# Liouville normal form and the high overtones of an exponential horn

The problems concern the regular Sturm–Liouville equation

$$-(p\,y_x)_x+q\,y=\lambda\,w\,y,\qquad a\le x\le b. \tag{1}$$

The interval is finite. On it, ends included, $p$ and $w$ are positive and twice continuously differentiable, and $q$ is real and continuous. Each end carries either the Dirichlet condition $y=0$ or a Robin condition,

$$p\,y_x=\alpha\,y\ \text{ at } x=a,\qquad p\,y_x=-\beta\,y\ \text{ at } x=b, \tag{2}$$

with real constants $\alpha$, $\beta$ independent of $\lambda$. A vanishing constant gives the Neumann condition. A subscript $x$ denotes a derivative with respect to $x$, and a prime a derivative with respect to the variable $t$ of Problem 1. The symbols $O$ and $o$ refer to large eigenvalues at fixed coefficients and fixed end conditions.

## Problem 1. The substitution

Find a new variable $t(x)$ and a positive factor $m$ such that $y=v/m$ turns (1) into $-v''+Qv=\lambda v$.

**Solution.**

*Why the square root of $w/p$.* For an increasing function $t(x)$, the substitution gives $v''$ the coefficient $-p\,t_x^2/m$ in (1), while $\lambda v$ has the coefficient $w/m$. The required form therefore demands $p\,t_x^2=w$. With the origin placed at $x=a$,

$$t=\int_a^x\sqrt{\frac{w}{p}}\,dx,\qquad T=\int_a^b\sqrt{\frac{w}{p}}\,dx. \tag{3}$$

Put $g=\sqrt{pw}$. Since $d/dx=\sqrt{w/p}\;d/dt$, we have $p\,y_x=g\,y'$, and (1) divided by $w$ reads

$$-\frac{(g\,y')'}{g}+\frac{q}{w}\,y=\lambda y.$$

*Why the fourth root.* Insert $y=v/m$ and multiply by $m$. The coefficient of $v'$ is $2m'/m-g'/g$, which vanishes when $m^2$ is a constant multiple of $g$. Take $m^2=g$. Then

$$p\,y_x=m^2y'=m\,v'-m'\,v, \tag{4}$$

and the derivative of the right side is $mv''-m''v$. This gives the Liouville normal form

$$-v''+Q\,v=\lambda v,\qquad Q=\frac{q}{w}+\frac{m''}{m},\qquad m=(pw)^{1/4}. \tag{5}$$

*Which derivative stands in $Q$.* It is taken with respect to $t$. Written in $x$, it is

$$m''=\sqrt{p/w}\,\Big(\sqrt{p/w}\;m_x\Big)_x ,$$

so $Q$ can be found without inverting (3). The premises on $p$, $w$ and $q$ make $Q$ continuous on $[0,T]$.

*What is preserved.* The eigenvalue is the same in (1) and (5). Because $m>0$, the functions $y$ and $v$ vanish at corresponding points. Because $w\,dx=m^2dt$, their norms agree: $\int_a^b w\,y^2dx=\int_0^T v^2dt$.

## Problem 2. The end conditions

Carry the end conditions over to $v$.

**Solution.**

*Dirichlet ends.* The condition $y=0$ becomes $v=0$.

*Robin ends.* By (4), the first condition in (2) is $mv'-m'v=\alpha v/m$, and the second is $mv'-m'v=-\beta v/m$. Solving for $v'$ gives

$$v'(0)=h\,v(0),\qquad v'(T)=-H\,v(T), \tag{6}$$

$$h=\left[\frac{\alpha}{m^2}+\frac{m'}{m}\right]_{t=0},\qquad H=\left[\frac{\beta}{m^2}-\frac{m'}{m}\right]_{t=T}. \tag{7}$$

*What becomes of a Neumann end.* Setting $\alpha=0$ leaves $h=m'(0)/m(0)$. A Neumann condition on $y$ is thus a Robin condition on $v$ at any end where $m$ has a nonzero slope. The slope enters $h$ and $H$ with opposite signs, since the outward direction is that of decreasing $t$ at one end and of increasing $t$ at the other.

## Problem 3. A phase that counts the modes

For $\lambda=k^2$ with $k>0$, derive an equation for $k$ in which the number of zeros of the eigenfunction appears.

**Solution.**

*Where the index comes from.* By Sturm's oscillation theorem, a regular problem with separated real end conditions has simple real eigenvalues $\lambda_0<\lambda_1<\dots$ that tend to infinity, and the eigenfunction belonging to $\lambda_j$ has $j$ zeros in the open interval. The premise $\lambda>0$ therefore excludes at most finitely many modes.

*Amplitude and phase.* A nontrivial solution cannot have $v$ and $v'$ vanish together. Hence we can write

$$v=A\sin\theta,\qquad v'=kA\cos\theta,$$

with $A>0$ and a continuous phase $\theta$. Differentiate $\tan\theta=kv/v'$ and $A^2=v^2+v'^2/k^2$, and use $v''=(Q-k^2)v$:

$$\theta'=k-\frac{Q}{k}\sin^2\theta,\qquad \frac{A'}{A}=\frac{Q}{2k}\sin2\theta. \tag{8}$$

*Why no zero is counted twice.* The zeros of $v$ are the points where $\theta$ is a multiple of $\pi$. There (8) gives $\theta'=k>0$, so the phase crosses each such level upward and cannot return through it. Choose the sign of $v$ so that $0\le\theta(0)<\pi$. A mode with $j$ interior zeros then ends with $j\pi<\theta(T)\le(j+1)\pi$.

*The end phases.* Since $\cot\theta=v'/(kv)$, the end conditions fix the following values, with the arctangent taken between $-\pi/2$ and $\pi/2$.

| Condition | $\theta(0)$ | $\theta(T)$ |
|---|---|---|
| Dirichlet | $0$ | $(j+1)\pi$ |
| Robin | $\pi/2-\arctan(h/k)$ | $(j+\tfrac12)\pi+\arctan(H/k)$ |

*The phase condition.* Let $d$ be the number of Dirichlet ends, and define

$$\kappa=\Big(j+\frac d2\Big)\frac{\pi}{T},\qquad J=\int_0^T Q\cos2\theta\,dt .$$

Integrate the first equation of (8), using $\sin^2\theta=(1-\cos2\theta)/2$, and equate the result to $\theta(T)-\theta(0)$ from the table:

$$kT=\kappa T+\arctan\frac hk+\arctan\frac Hk+\frac1{2k}\int_0^TQ\,dt-\frac{J}{2k}. \tag{9}$$

Here and below, the term in $h$ or $H$ is omitted at a Dirichlet end. No expansion has been made in reaching (9).

## Problem 4. The large eigenvalues

Find $\lambda_j$ up to a remainder that tends to zero.

**Solution.**

*Why $J$ drops out.* By (8), $|\theta'-k|\le\max|Q|/k$. Thus $\theta(t)=\theta(0)+kt+O(1/k)$ uniformly on the interval, and

$$J=\operatorname{Re}\left[e^{2i\theta(0)}\int_0^TQ\,e^{2ikt}\,dt\right]+O(1/k).$$

The prefactor has modulus one, and the integral tends to zero by the Riemann–Lebesgue lemma, because $Q$ is continuous. So $J=o(1)$.

*How a vanishing shift of $k$ leaves a finite shift of $\lambda$.* Equation (9) shows that $k-\kappa=O(1/k)$. Multiply it by $2k/T$ and use $k\arctan(h/k)=h+O(k^{-2})$:

$$2k(k-\kappa)=C-\frac JT+O(k^{-2}),\qquad C=\frac1T\int_0^TQ\,dt+\frac{2(h+H)}{T}. \tag{10}$$

Now $k^2-\kappa^2=2k(k-\kappa)-(k-\kappa)^2$, and the last square is $O(k^{-2})$. Therefore

$$\lambda_j=\kappa^2+C-\frac JT+O(\kappa^{-2})=\kappa^2+C+o(1). \tag{11}$$

*The three cases.* For two Dirichlet ends, number the modes by $n=j+1$, counted from 1:

$$\lambda_n^{\rm D}=\Big(\frac{n\pi}{T}\Big)^2+\frac1T\int_0^TQ\,dt+o(1). \tag{12}$$

For two Robin ends, take $n=j$, counted from 0:

$$\lambda_n^{\rm R}=\Big(\frac{n\pi}{T}\Big)^2+\frac1T\int_0^TQ\,dt+\frac{2(h+H)}{T}+o(1). \tag{13}$$

For a Robin end at $t=0$ and a Dirichlet end at $t=T$, with $j$ counted from 0:

$$\lambda_j=\Big(\frac{(j+\frac12)\pi}{T}\Big)^2+\frac1T\int_0^TQ\,dt+\frac{2h}{T}+o(1). \tag{14}$$

*Why the starting index is part of the result.* Replacing $n$ by $n+1$ changes the leading term by $(2n+1)\pi^2/T^2$. This grows without bound and cannot be absorbed into the constant or the remainder.

*Why $H\to\infty$ in (13) does not give (14).* The expansion of the arctangent took $k$ to infinity at fixed $H$. In the opposite order, $\arctan(H/k)$ tends to $\pi/2$, and (9) acquires the extra half step in $\kappa$ that belongs to a Dirichlet end. The passage from Robin to Dirichlet must therefore be made in (9), before expanding.

## Problem 5. The size of the remainder

Suppose in addition that $Q$ is twice continuously differentiable. Show that the remainder in (11) is $O(\kappa^{-2})$.

**Solution.**

*Integrating by parts with an unknown phase.* By (11), it suffices to show $J=O(k^{-2})$. Differentiating $\sin2\theta$ and $\cos2\theta$ with the help of (8) gives

$$\cos2\theta=\frac{(\sin2\theta)'}{2k}+\frac{Q}{k^2}\sin^2\theta\cos2\theta,$$

$$\sin2\theta=-\frac{(\cos2\theta)'}{2k}+\frac{Q}{k^2}\sin^2\theta\sin2\theta .$$

The first identity and one integration by parts yield

$$J=\frac{\big[Q\sin2\theta\big]_0^T}{2k}-\frac1{2k}\int_0^TQ'\sin2\theta\,dt+O(k^{-2}).$$

*Why the end terms are small.* At a Dirichlet end, $\sin2\theta=0$. At Robin ends the table of Problem 3 gives $\sin2\theta(0)=2hk/(k^2+h^2)$ and $\sin2\theta(T)=-2Hk/(k^2+H^2)$. The bracket is therefore $O(1/k)$.

*Where the second derivative is needed.* Insert the second identity into the remaining integral and integrate by parts again. The result is $1/(2k)$ times bounded terms containing $Q'$ and $Q''$, plus $O(k^{-2})$. That integral is thus $O(1/k)$, and $J=O(k^{-2})$. Under the added premise, $o(1)$ in (12)–(14) may be replaced by $O(\kappa^{-2})$.

## Problem 6. The factor 2

For two Robin ends, find the large-$n$ eigenfunctions and use them to explain why $h$ and $H$ have twice the weight of $\int Q\,dt$ in (13).

**Solution.**

*The shape of a high mode.* Normalise by $A(0)=1$. The second equation of (8) gives $A=1+O(1/k)$ uniformly. Also $\theta(0)=\pi/2+O(1/k)$ and $k-\kappa=O(1/k)$, so

$$v=\cos\kappa t+O(1/\kappa),\qquad y=(pw)^{-1/4}\cos\kappa t+O(1/\kappa),\qquad \kappa=\frac{n\pi}{T}.$$

*Comparison with the empty interval.* The function $\varphi=\cos\kappa t$ satisfies $-\varphi''=\kappa^2\varphi$ and has zero slope at both ends. Multiply (5) by $\varphi$, integrate twice by parts and apply (6):

$$(\lambda-\kappa^2)\int_0^Tv\varphi\,dt=\int_0^TQ\,v\varphi\,dt+h\,v(0)\varphi(0)+H\,v(T)\varphi(T).$$

*Reading off the weights.* The product $v\varphi$ is $\cos^2\kappa t+O(1/\kappa)$. Inside the integrals it acts through its mean value $1/2$, so the left integral tends to $T/2$ and the right one to $\frac12\int Q\,dt$. At each end it tends to 1. Division by $T/2$ reproduces (13). The factor 2 is the ratio of the squared mode at an antinode to its mean square.

## Problem 7. A check with a varying $Q$

Apply (12) and (13) to $-y_{xx}=\lambda\,x\,y$ on $1\le x\le4$, first with Dirichlet and then with Neumann ends. Compare with the roots of the eigenvalue condition.

**Solution.**

*The normal form.* Here $p=1$, $q=0$ and $w=x$. Put $z=t+\frac23=\frac23x^{3/2}$, which runs from $2/3$ to $16/3$, so that $T=14/3$. The factor $m=x^{1/4}$ is proportional to $z^{1/6}$. Hence

$$\frac{m'}{m}=\frac1{6z},\qquad Q=-\frac{5}{36z^2},\qquad \frac1T\int_0^TQ\,dt=-\frac5{128}.$$

*The two constants.* Dirichlet ends give $C=-5/128$. For Neumann ends, (7) gives $h=1/4$ and $H=-1/32$. Then $2(h+H)/T=3/32$ and $C=7/128$. The end terms reverse the sign of the shift, although $\alpha=\beta=0$ in the original problem.

*The eigenvalue condition.* With this $Q$, equation (5) is solved by $v=\sqrt z\,Z_{1/3}(kz)$, where $Z_\mu$ is a linear combination of the Bessel functions $J_\mu$ and $Y_\mu$. Up to a constant, $y=\sqrt x\,Z_{1/3}(kz)$ and $y_x=kx\,Z_{-2/3}(kz)$. A cylinder function of order $-2/3$ is a combination of $J_{2/3}$ and $Y_{2/3}$. Both problems therefore lead to

$$J_\mu\big(\tfrac23k\big)\,Y_\mu\big(\tfrac{16}3k\big)-J_\mu\big(\tfrac{16}3k\big)\,Y_\mu\big(\tfrac23k\big)=0,$$

with $\mu=1/3$ for Dirichlet ends and $\mu=2/3$ for Neumann ends.

*The count.* The Neumann problem has the constant solution with $\lambda=0$. It has no zeros and is the mode $n=0$. In both problems the $n$th positive root thus belongs to the index $n$. The roots give these values of $\lambda_n-(n\pi/T)^2$:

| $n$ | Dirichlet | Neumann |
|---|---|---|
| 1 | −0.02116 | 0.02908 |
| 5 | −0.03593 | 0.05035 |
| 20 | −0.03879 | 0.05432 |
| 80 | −0.03904 | 0.05466 |
| limit $C$ | −0.03906 | 0.05469 |

From $n=20$ to $n=80$ the distance to the limit falls by a factor of 15.5 in the Dirichlet column and 15.5 in the Neumann column. A remainder proportional to $n^{-2}$ gives the factor 16.

## Problem 8. The exponential horn in normal form

A horn of length $L$ has the radius $r=r_0e^{\gamma x}$ with $\gamma>0$, and the cross-section $S=\pi r^2$. The throat is at $x=0$ and the mouth at $x=L$. Find the high eigenvalues when each end is either closed or open.

**Solution.**

*The premises of the model.* The air is treated as a lossless gas at rest, with uniform density $\rho$ and sound speed $c$. The wall is rigid, the oscillation is small, and the sound pressure $P$ is taken to be uniform over each cross-section. At a closed end the volume flow $U$ vanishes. An open end is defined by $P=0$. All horn results below are those of this one-dimensional model.

*The equation.* With the time factor $e^{-i\omega t_{\rm r}}$, where $t_{\rm r}$ is the time, the balances of momentum and mass are

$$i\omega\rho\,U=S\,P_x,\qquad U_x=\frac{i\omega S}{\rho c^2}\,P .$$

Eliminating $U$ gives Webster's equation,

$$-(S\,P_x)_x=\lambda\,S\,P,\qquad \lambda=\frac{\omega^2}{c^2}.$$

This is (1) with $p=w=S$ and $q=0$. Hence $t=x$, $T=L$ and $m=\sqrt S$, which is proportional to $e^{\gamma x}$. The normal form is

$$-v''+\gamma^2v=\lambda v,\qquad v=\sqrt S\,P. \tag{15}$$

Its solutions oscillate in space when $\lambda>\gamma^2$, that is, above the cutoff frequency $f_c=c\gamma/(2\pi)$.

*The ends.* An open end is a Dirichlet end. A closed end has $P_x=0$, and (7) gives $h=\gamma$ at a closed throat and $H=-\gamma$ at a closed mouth. Since $Q$ is constant, Problem 5 applies, and $\lambda_j=\kappa^2+C+O(\kappa^{-2})$ with the following entries.

| Throat | Mouth | $\kappa L$ | $C$ |
|---|---|---|---|
| open | open | $(j+1)\pi$ | $\gamma^2$ |
| closed | closed | $j\pi$ | $\gamma^2$ |
| closed | open | $(j+\frac12)\pi$ | $\gamma^2+2\gamma/L$ |
| open | closed | $(j+\frac12)\pi$ | $\gamma^2-2\gamma/L$ |

*Two rows without a remainder.* With both ends open, $v=\sin\kappa x$ solves the problem with $\lambda=\kappa^2+\gamma^2$. With both ends closed, try $v=s\cos sx+\gamma\sin sx$, for which $\lambda=s^2+\gamma^2$. It obeys

$$v'-\gamma v=-(s^2+\gamma^2)\sin sx,$$

so both end conditions hold for $s=j\pi/L$ with $j\ge1$. The remaining mode, $j=0$, is the uniform pressure with $\lambda=0$.

*Why the last two rows differ.* They have the same $Q$ and the same $\kappa$. Their constants differ by $4\gamma/L$ because the slope of $m$ enters (7) with opposite signs at the two ends.

## Problem 9. An error bound for every overtone

Take the horn with closed throat and open mouth, so that $\kappa=(j+\frac12)\pi/L$. Bound the error of

$$\lambda_j^{\rm as}=\kappa^2+\gamma^2+\frac{2\gamma}{L} \tag{16}$$

for all $j\ge0$.

**Solution.**

*All modes lie above cutoff.* Multiply (15) by $v$ and integrate, using $v'(0)=\gamma v(0)$ and $v(L)=0$:

$$(\lambda-\gamma^2)\int_0^Lv^2dx=\int_0^Lv'^2dx+\gamma\,v(0)^2>0 .$$

Thus $s=\sqrt{\lambda-\gamma^2}$ is real and positive.

*Using the phase condition again.* Equation (15) is now $-v''=s^2v$, a normal form with vanishing potential and with $s$ in place of $k$. For it, (9) reduces to

$$sL=\Big(j+\frac12\Big)\pi+\arctan\frac\gamma s,\qquad \lambda_j=s^2+\gamma^2. \tag{17}$$

The left side of the first equation increases with $s$ and the right side decreases. There is one root for each $j$, and it exceeds $\kappa$.

*The sign and size of the error.* Put $\delta=s-\kappa=L^{-1}\arctan(\gamma/s)$. Since $s^2-\kappa^2=2s\delta-\delta^2$,

$$\lambda_j^{\rm as}-\lambda_j=\Big(\frac{2\gamma}{L}-2s\delta\Big)+\delta^2 .$$

For $u>0$ we have $u-u^3/3<\arctan u<u$. The bracket therefore lies between 0 and $2\gamma^3/(3Ls^2)$, and $\delta^2$ lies between 0 and $\gamma^2/(L^2s^2)$. With $s>\kappa$,

$$0<\lambda_j^{\rm as}-\lambda_j<\frac{D}{\kappa^2},\qquad D=\frac{\gamma^2}{L^2}+\frac{2\gamma^3}{3L}. \tag{18}$$

*The bound is approached.* As $j$ grows, $s/\kappa\to1$, and the two upper estimates are the leading terms of the Taylor series in $\gamma/s$. Hence $\kappa^2(\lambda_j^{\rm as}-\lambda_j)\to D$. The order found in Problem 5 cannot be improved under its premises.

## Problem 10. The overtone frequencies

A model horn with closed throat and open mouth has an assumed length of 1.5 m and assumed radii of 4 mm at the throat and 40 mm at the mouth. The assumed sound speed is 340 m/s. Find its resonance frequencies, the overtone from which (18) guarantees an error below 0.1 Hz, and the part of the high-overtone shift that is due to the throat condition.

**Solution.**

*From eigenvalues to frequencies.* The frequency of mode $j$ is $f_j=c\sqrt{\lambda_j}/(2\pi)$. The fundamental is $j=0$, and $j\ge1$ labels the overtones. A cylinder of the same length and with the same ends has $\gamma=0$ and the odd harmonics $F_j=(2j+1)c/(4L)$. Equation (16) becomes

$$f_j^{\rm as}=\sqrt{F_j^2+f_c^2+\frac{c^2\gamma}{2\pi^2L}}. \tag{19}$$

Both $\lambda_j$ and $\lambda_j^{\rm as}$ exceed $\kappa^2$, so the sum of their square roots exceeds $2\kappa$. Dividing (18) by this sum gives

$$0<f_j^{\rm as}-f_j<B_j,\qquad B_j=\frac{cD}{4\pi\kappa^3}. \tag{20}$$

*The constants.* The logarithm of the ratio of the radii is $\gamma L=$ 2.30, so $\gamma=$ 1.54 m⁻¹ and $f_c=$ 83.1 Hz. The mean of $Q$ contributes $\gamma^2=$ 2.36 m⁻² to $C$, and the throat contributes $2\gamma/L=$ 2.05 m⁻². The error constant is $D=$ 2.65 m⁻⁴.

*The comparison.* In the table, $f_j$ comes from the root of (17), $f_j^{\rm as}$ from (19) and $B_j$ from (20). All frequencies are in Hz.

| $j$ | $F_j$ | $f_j^{\rm as}$ | $f_j$ | $f_j^{\rm as}-f_j$ | $B_j$ |
|---|---|---|---|---|---|
| 0 | 56.67 | 126.90 | 118.60 | 8.30 | 62.6 |
| 2 | 283.33 | 305.24 | 304.83 | 0.413 | 0.500 |
| 5 | 623.33 | 633.59 | 633.55 | 0.0450 | 0.0470 |
| 10 | 1190.00 | 1195.41 | 1195.40 | 0.00668 | 0.00675 |
| 20 | 2323.33 | 2326.11 | 2326.11 | 9.05 × 10⁻⁴ | 9.08 × 10⁻⁴ |

The bound decreases with $j$ and is below 0.1 Hz from $j=$ 4 onward.

*What the throat contributes.* Expanding the square root in (19) and using (20) gives

$$f_j=F_j+\frac{c^2}{8\pi^2F_j}\Big(\gamma^2+\frac{2\gamma}{L}\Big)+O(j^{-3}).$$

The high overtones lie above the odd harmonics by an amount that falls as $1/j$. The throat term supplies the fraction $2/(2+\gamma L)$ of this leading shift, which is 46.5 percent for the model horn. Imposing $v'(0)=0$ in place of $P_x(0)=0$ would remove that term and give $\sqrt{F_j^2+f_c^2}$, with an error of order $1/j$, the same order as the shift itself. For the twentieth overtone, which lies 2.77 Hz above its odd harmonic, that value is too low by 1.29 Hz, while (19) is too high by 9.05 × 10⁻⁴ Hz.

The frequency error of each approximation is plotted on a logarithmic scale for the model horn, with $L=$ 1.5 m, $\gamma L=$ 2.30 and $c=$ 340 m/s, and with $j$ treated as continuous in (17) to join the modes. The error of (19) approaches the bound $B_j$ from below and falls as $j^{-3}$ for high overtones, lying under 0.1 Hz from $j=$ 4 onward. Without the throat term the error falls only as $1/j$ and stays above that tolerance over the whole range shown.

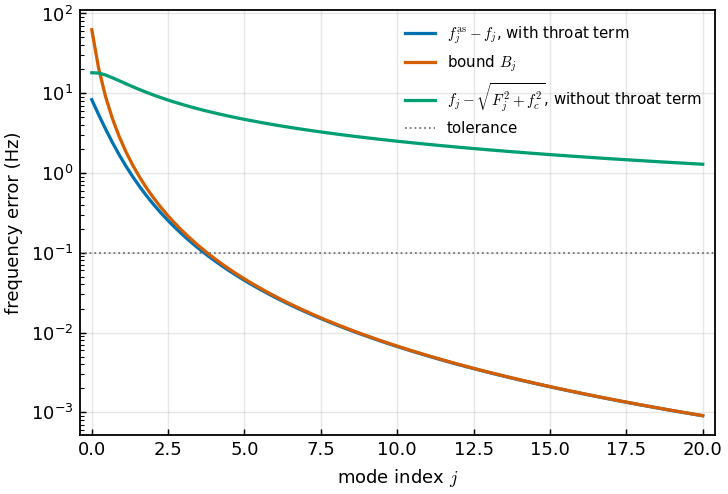

